# Gradient of an open-shell SCF energy when the basis moves with the nuclei

**Question.** My program writes ROHF and GVB energies in one common form,

$$E=2\sum_i f_i h_{ii}+\sum_{ij}\left(a_{ij}J_{ij}+b_{ij}K_{ij}\right)+V_{nn},$$

and I want $dE/dx$ for a nuclear displacement $x$. The basis functions depend on $x$, and each orbital has its own Fock operator, so I don't see which "orbital energies" multiply the overlap derivatives. Can the orbital response be eliminated as in the closed-shell case? How does this reduce to high-spin ROHF, and what does it give for a one-pair GVB description of H$_2$ at 3 bohr?

---

**Answer.** Yes. The orbital energies are replaced by a symmetric matrix of Lagrange multipliers, and no orbital derivative survives:

$$\boxed{\frac{dE}{dx}=2\sum_i f_i h_{ii}^{(x)}+\sum_{ij}\left(a_{ij}J_{ij}^{(x)}+b_{ij}K_{ij}^{(x)}\right)+\frac{dV_{nn}}{dx}-2\sum_{ij}\varepsilon_{ij}S_{ij}^{(x)}}$$

$$\varepsilon_{ij}=\langle j|F_i|i\rangle,\qquad F_i=f_ih+\sum_k\left(a_{ik}J_k+b_{ik}K_k\right).$$

## Premises and notation

- Atomic units are used. Orbitals are real and orthonormal, $i,j,k$ are occupied (fully or partly), $v$ is empty, and $m,n$ are any of these.
- $J_{ij}=(ii|jj)$ and $K_{ij}=(ij|ij)$. The operators are defined by $\langle m|J_k|n\rangle=(mn|kk)$ and $\langle m|K_k|n\rangle=(mk|kn)$.
- $a_{ij}=a_{ji}$ and $b_{ij}=b_{ji}$.
- $|m\rangle=\sum_\mu C_{\mu m}|\chi_\mu(x)\rangle$, with linearly independent basis functions and a square matrix $C$.
- $E$ is stationary under all orbital changes that keep orthonormality. If $f,a,b$ depend on configuration coefficients, it is also stationary under changes of these that keep the normalisation.
- The solution is a differentiable function of $x$.

The superscript $(x)$ marks a *skeleton* derivative: differentiate the integrals over basis functions, then transform with the undifferentiated $C$. For example,

$$S^{(x)}_{mn}=\sum_{\mu\nu}C_{\mu m}\frac{dS_{\mu\nu}}{dx}C_{\nu n}.$$

## Step 1: first-order change of the energy with the orbitals

Let the orbitals change by $|\delta i\rangle$ at fixed integrals and fixed $f,a,b$. Then

$$\delta h_{ii}=2\langle\delta i|h|i\rangle,$$
$$\delta J_{ij}=2\langle\delta i|J_j|i\rangle+2\langle\delta j|J_i|j\rangle,$$
$$\delta K_{ij}=2\langle\delta i|K_j|i\rangle+2\langle\delta j|K_i|j\rangle.$$

Because $a$ and $b$ are symmetric, the two terms of $\delta J_{ij}$ contribute equally to the double sum, and so do those of $\delta K_{ij}$. Hence

$$\delta E=4\sum_i\langle\delta i|F_i|i\rangle. \tag{1}$$

## Step 2: what convergence means

A change that keeps orthonormality to first order has the form $|\delta i\rangle=\sum_m|m\rangle\kappa_{mi}$ with $\kappa_{im}=-\kappa_{mi}$. Inserting it in (1) gives

$$\delta E=4\sum_{i}\sum_{v}\kappa_{vi}\langle v|F_i|i\rangle+4\sum_{i<j}\kappa_{ji}\left(\varepsilon_{ij}-\varepsilon_{ji}\right).$$

The $\kappa_{vi}$ and the $\kappa_{ji}$ with $i<j$ are independent, so stationarity requires

$$\langle v|F_i|i\rangle=0,\qquad \varepsilon_{ij}=\varepsilon_{ji}. \tag{2}$$

The second condition is a real one: $\varepsilon_{ij}$ is built with $F_i$ and $\varepsilon_{ji}$ with $F_j$, so the symmetry comes from convergence and not from the definition.

## Step 3: the configuration coefficients drop out

In ROHF the numbers $f,a,b$ are constants. In GVB they depend on normalised pair coefficients $c_p$. With everything else fixed, the energy as a function of one pair's coefficients is $c^THc$ plus a constant, with $H$ symmetric. Stationarity under $c^Tc=1$ gives $Hc=\lambda c$. The contribution of $dc/dx$ to the gradient is therefore

$$2\left(\frac{dc}{dx}\right)^{T}Hc=2\lambda\left(\frac{dc}{dx}\right)^{T}c=\lambda\frac{d}{dx}(c^Tc)=0.$$

## Step 4: the orbital response reduces to overlap derivatives

Since $C$ is square and invertible, its derivative can be written $dC/dx=CU$. Adding the response term from (1) to the skeleton terms gives

$$\frac{dE}{dx}=E^{(x)}+4\sum_i\sum_m U_{mi}\langle m|F_i|i\rangle, \tag{3}$$

where $E^{(x)}$ is the energy expression in skeleton derivatives, including $dV_{nn}/dx$.

By (2), empty $m=v$ contributes nothing, which leaves $4\sum_{ij}U_{ji}\varepsilon_{ij}$. Using the symmetry of $\varepsilon$, average this sum with its copy in which $i$ and $j$ are exchanged:

$$4\sum_{ij}U_{ji}\varepsilon_{ij}=2\sum_{ij}(U_{ji}+U_{ij})\varepsilon_{ij}.$$

Differentiating $C^TSC=1$ gives

$$U_{ij}+U_{ji}+S^{(x)}_{ij}=0.$$

The response term is thus $-2\sum_{ij}\varepsilon_{ij}S^{(x)}_{ij}$, which proves the boxed formula. $U$ itself is never needed, because its symmetric part is fixed by the overlap and its antisymmetric part multiplies zero.

In the atomic-orbital basis the last term is $-\mathrm{Tr}\left(W\,dS/dx\right)$, with the energy-weighted density matrix

$$W_{\mu\nu}=2\sum_{ij}C_{\mu i}\,\varepsilon_{ij}\,C_{\nu j}. \tag{4}$$

## High-spin ROHF

Take a determinant with doubly occupied orbitals (c) and open orbitals (o), each of the latter holding one $\alpha$ electron. Counting electrons gives $f$, counting electron pairs gives $a$, and counting pairs of equal spin gives $b$:

| | c | o | cc | co | oo |
|---|---|---|---|---|---|
| $f$ | 1 | 1/2 | | | |
| $a$ | | | 2 | 1 | 1/2 |
| $b$ | | | −1 | −1/2 | −1/2 |

Define the spin Fock operators

$$F^\alpha=h+\sum_{k\in c}(2J_k-K_k)+\sum_{k\in o}(J_k-K_k),$$
$$F^\beta=h+\sum_{k\in c}(2J_k-K_k)+\sum_{k\in o}J_k.$$

Inserting the table in the definition of $F_i$ gives

$$F_c=\tfrac12(F^\alpha+F^\beta),\qquad F_o=\tfrac12F^\alpha.$$

Now read off $2\varepsilon$ block by block:

- **cc:** $2\varepsilon_{ij}=F^\alpha_{ij}+F^\beta_{ij}$.
- **oo:** $2\varepsilon_{ij}=F^\alpha_{ij}$.
- **co:** one order of the indices gives $F^\alpha_{ij}+F^\beta_{ij}$, the other gives $F^\alpha_{ij}$. Condition (2) makes them equal, so $F^\beta_{ij}=0$ and $2\varepsilon_{ij}=F^\alpha_{ij}$.

So $F^\alpha$ appears in the whole occupied space and $F^\beta$ in the closed space. With the spin density matrices $P^\alpha=\sum_{i\in c,o}C_iC_i^T$ and $P^\beta=\sum_{i\in c}C_iC_i^T$, where $C_i$ is column $i$ of $C$, and with $F^\alpha,F^\beta$ now as matrices over basis functions, (4) becomes

$$W=P^\alpha F^\alpha P^\alpha+P^\beta F^\beta P^\beta .$$

## One GVB pair

For H$_2$ the pair function is a singlet with spatial part

$$\Psi=c_g\,g(1)g(2)+c_u\,u(1)u(2),\qquad c_g^2+c_u^2=1.$$

The configuration energies are $H_g=2h_{gg}+J_{gg}$ and $H_u=2h_{uu}+J_{uu}$, and the coupling is $(gu|gu)=K_{gu}$. Therefore

$$E=c_g^2H_g+c_u^2H_u+2c_gc_uK_{gu}+\frac1R.$$

Comparison with the general form gives $f_i=a_{ii}=c_i^2$, $b_{ii}=0$, $a_{gu}=0$ and $b_{gu}=c_gc_u$. The factor 2 is supplied by the double sum. The multipliers are

$$\varepsilon_{gg}=f_g(h_{gg}+J_{gg})+b_{gu}K_{gu},\qquad \varepsilon_{uu}=f_u(h_{uu}+J_{uu})+b_{gu}K_{gu}.$$

With $\Delta=(H_u-H_g)/2$ and $D=\sqrt{\Delta^2+K_{gu}^2}$, the lower eigenvector of the 2×2 problem has

$$f_g=\frac12\left(1+\frac{\Delta}{D}\right),\quad f_u=1-f_g,\quad b_{gu}=-\frac{K_{gu}}{2D},\quad E=\frac{H_g+H_u}{2}-D+\frac1R. \tag{5}$$

## Numbers for H$_2$ at 3 bohr

**Model.** Each proton carries one normalised $s$ Gaussian, $A$ or $B$, with the assumed exponent $\alpha=$ 0.3 bohr$^{-2}$, held fixed as $R$ changes. The results belong to this model basis. The orbitals are

$$g=\frac{A+B}{\sqrt{2(1+S)}},\qquad u=\frac{A-B}{\sqrt{2(1-S)}}.$$

There are no empty orbitals, and $\varepsilon_{gu}=\varepsilon_{ug}=0$ because $F_g$ and $F_u$ are even under inversion while $g$ and $u$ have opposite parity. Condition (2) is met.

**Integrals.** By the Gaussian product theorem, $AB$ is $S=e^{-\alpha R^2/2}$ times a unit charge cloud of exponent $2\alpha$ at the bond midpoint. Two unit Gaussian clouds with exponents $p,q$ at distance $d$ repel with energy

$$\gamma_\nu(d)=\frac2\pi\int_0^\infty e^{-k^2/4\nu}\,\frac{\sin kd}{kd}\,dk=\frac{\mathrm{erf}(\sqrt\nu\,d)}{d},\qquad \frac1\nu=\frac1p+\frac1q,$$

and $\gamma_\nu(0)=2\sqrt{\nu/\pi}$. Two electron clouds have $\nu=\alpha$. A cloud and a point nucleus ($q\to\infty$) have $\nu=2\alpha$. The kinetic integral is $-\tfrac12\nabla_R^2S$. Hence

$$h_{AA}=\tfrac32\alpha-\gamma_{2\alpha}(0)-\gamma_{2\alpha}(R),$$
$$h_{AB}=S\left[\tfrac32\alpha-\tfrac12\alpha^2R^2-2\gamma_{2\alpha}(R/2)\right],$$
$$j_0=(AA|AA)=\gamma_\alpha(0),\qquad j_1=(AA|BB)=\gamma_\alpha(R),$$
$$l=(AA|AB)=S\gamma_\alpha(R/2),\qquad k=(AB|AB)=S^2\gamma_\alpha(0).$$

Upper signs for $g$ and lower signs for $u$ give

$$h_{gg,uu}=\frac{h_{AA}\pm h_{AB}}{1\pm S},\quad J_{gg,uu}=\frac{j_0+j_1\pm4l+2k}{2(1\pm S)^2},\quad K_{gu}=\frac{j_0-j_1}{2(1-S^2)}.$$

**Skeleton derivatives.** The denominators come from $C$, so they stay fixed, and each numerator is replaced by its $R$-derivative. A prime on $\gamma_\nu$ means differentiation with respect to its argument:

$$\gamma_\nu'(d)=\frac{2\sqrt{\nu/\pi}\,e^{-\nu d^2}}{d}-\frac{\mathrm{erf}(\sqrt\nu\,d)}{d^2},$$
$$S'=-\alpha RS,\qquad h_{AA}'=-\gamma_{2\alpha}'(R),$$
$$h_{AB}'=-\alpha Rh_{AB}-S\left[\alpha^2R+\gamma_{2\alpha}'(R/2)\right],$$
$$j_0'=0,\quad j_1'=\gamma_\alpha'(R),\quad l'=-\alpha Rl+\tfrac12S\gamma_\alpha'(R/2),\quad k'=-2\alpha Rk.$$

The overlap derivatives are $S^{(R)}_{gg}=S'/(1+S)$ and $S^{(R)}_{uu}=-S'/(1-S)$.

**Values in atomic units:**

| Quantity | $g$ | $u$ |
|---|---|---|
| $f_i$ | 0.8992 | 0.1008 |
| $h_{ii}$ | −0.8389 | −0.6179 |
| $J_{ii}$ | 0.4886 | 0.4611 |
| $\varepsilon_{ii}$ | −0.3620 | −0.06283 |
| $S^{(R)}_{ii}$ | −0.1853 | 0.3150 |

The coupling integral is $K_{gu}=$ 0.1562 hartree, $b_{gu}=$ −0.3010, and the total energy is −0.90811 hartree.

The gradient has three parts:

| Term | hartree/bohr |
|---|---|
| electronic skeleton terms | 0.26659 |
| $-2(\varepsilon_{gg}S^{(R)}_{gg}+\varepsilon_{uu}S^{(R)}_{uu})$ | -0.09457 |
| $-1/R^2$ | -0.11111 |
| **$dE/dR$** | **0.06090** |

As a check, differentiating the closed expression for $E$ in (5) directly, with the $R$-dependence of the orbital normalisation and of the pair coefficients included, gives 0.06090 hartree/bohr.

The slope is positive, so the force pulls the protons together. Leaving out the overlap term would multiply the slope by 2.55.

$R$ is varied in the plot, which shows the full gradient and the gradient without the overlap term at the fixed exponent $\alpha=$ 0.3 bohr$^{-2}$. Without the overlap term the slope is too high and crosses zero at too short a distance, so a geometry optimisation would settle on the wrong bond length. The two curves merge at large $R$, where the overlap vanishes.

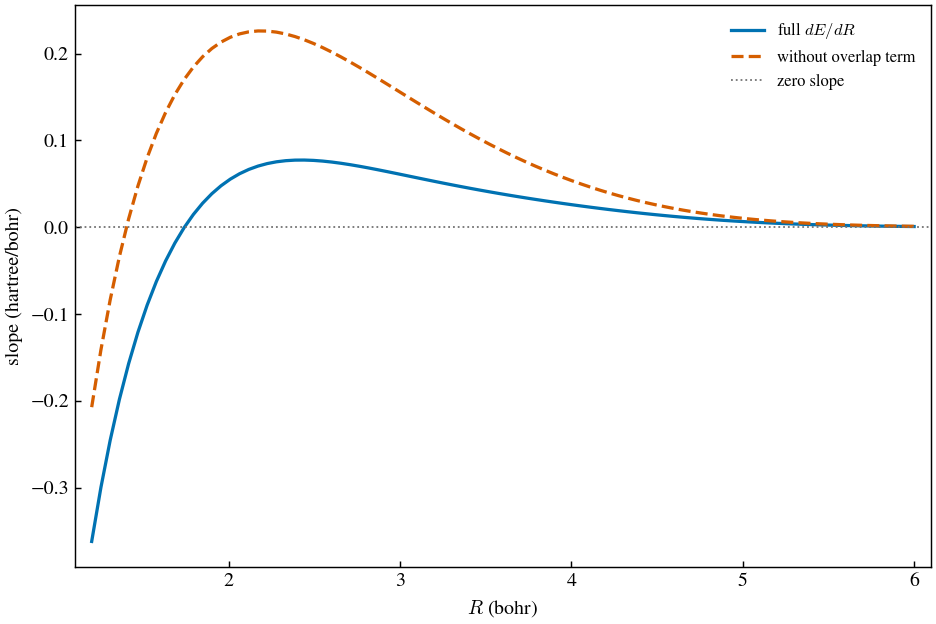

